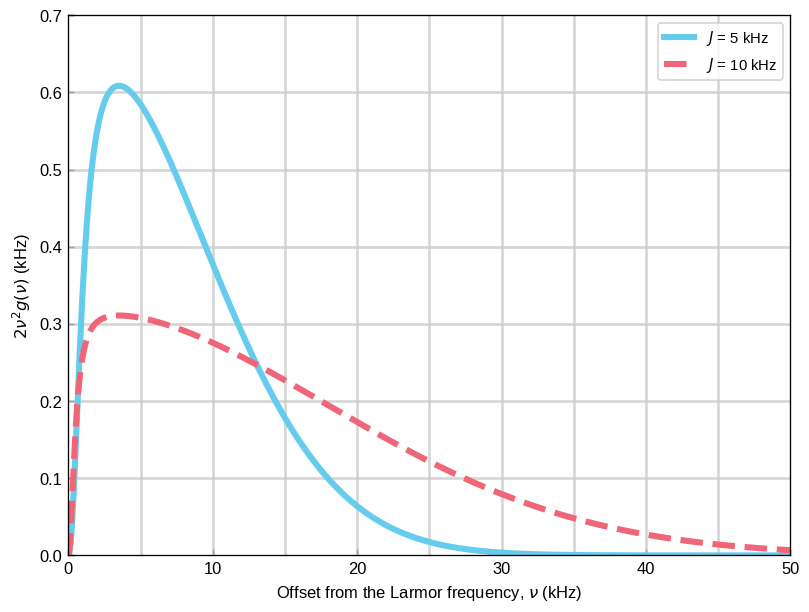

You can get the second moment from this plot by counting boxes, and the same count tells you whether a sweep of ±20 kHz is wide enough to measure it.

The second moment $M_2$ is the mean square offset from the Larmor frequency, $\int\nu^2 g(\nu)\,d\nu$, where $g$ is the line shape with unit area. The line is symmetric, so the factor 2 on the vertical axis already includes the negative offsets. **The area under each curve is therefore $M_2$.** One grid box is 5 kHz wide and 0.1 kHz high, so it's worth 0.5 kHz².

**Count the dashed curve.** Work in vertical strips 5 kHz wide. Between 10 and 15 kHz, for example, the average height is about 0.25 kHz, which gives 2.5 boxes. In the first strip, allow for the steep rise from zero: I'd use an average of 0.27 kHz. My totals are:

- 0 to 20 kHz: about 5.0 kHz²
- 20 to 50 kHz: about 1.9 kHz²

So $M_2\approx 7$ kHz², and a sweep that stops at 20 kHz misses more than a quarter of it.

**Now count the light blue curve.** Its total should match, within your reading error, despite the very different shape. $J$ is the exchange coupling between neighbouring like spins. Exchange conserves the total spin, which is what the resonance detects, so it can move contributions to $M_2$ along the axis but can't change their sum. Then look at what remains to the right of 20 kHz: it's about half a box. For $J=5$ kHz your sweep is good enough, if a loss of a few per cent is acceptable.

**How much signal is in the missing dashed part?** You can bound that too. Beyond 20 kHz, $\nu^2$ is at least 400 kHz², so the fraction of the line's intensity out there is at most

$$\frac{1.9\ \text{kHz}^2}{400\ \text{kHz}^2}\approx 0.5\%.$$

Less than one part in 200 of the absorption carries over a quarter of the second moment. A spectrum can look complete and still give a badly low $M_2$, so check the noise and baseline in the wings as well as the sweep width.

One caution before you use these cutoffs on a real sample. The curves are for a model cubic lattice of spins 1/2, and the line shape assumes that the memory of the local dipolar field decays as a Gaussian in time. The total area doesn't depend on that assumption, but how it's spread along the axis does.

To choose a sweep for $J=10$ kHz, decide what loss you can accept. For 10%, slide a vertical cutoff along the dashed curve until only 1.4 boxes remain to its right, and read the offset there. That's how far you need to sweep on each side.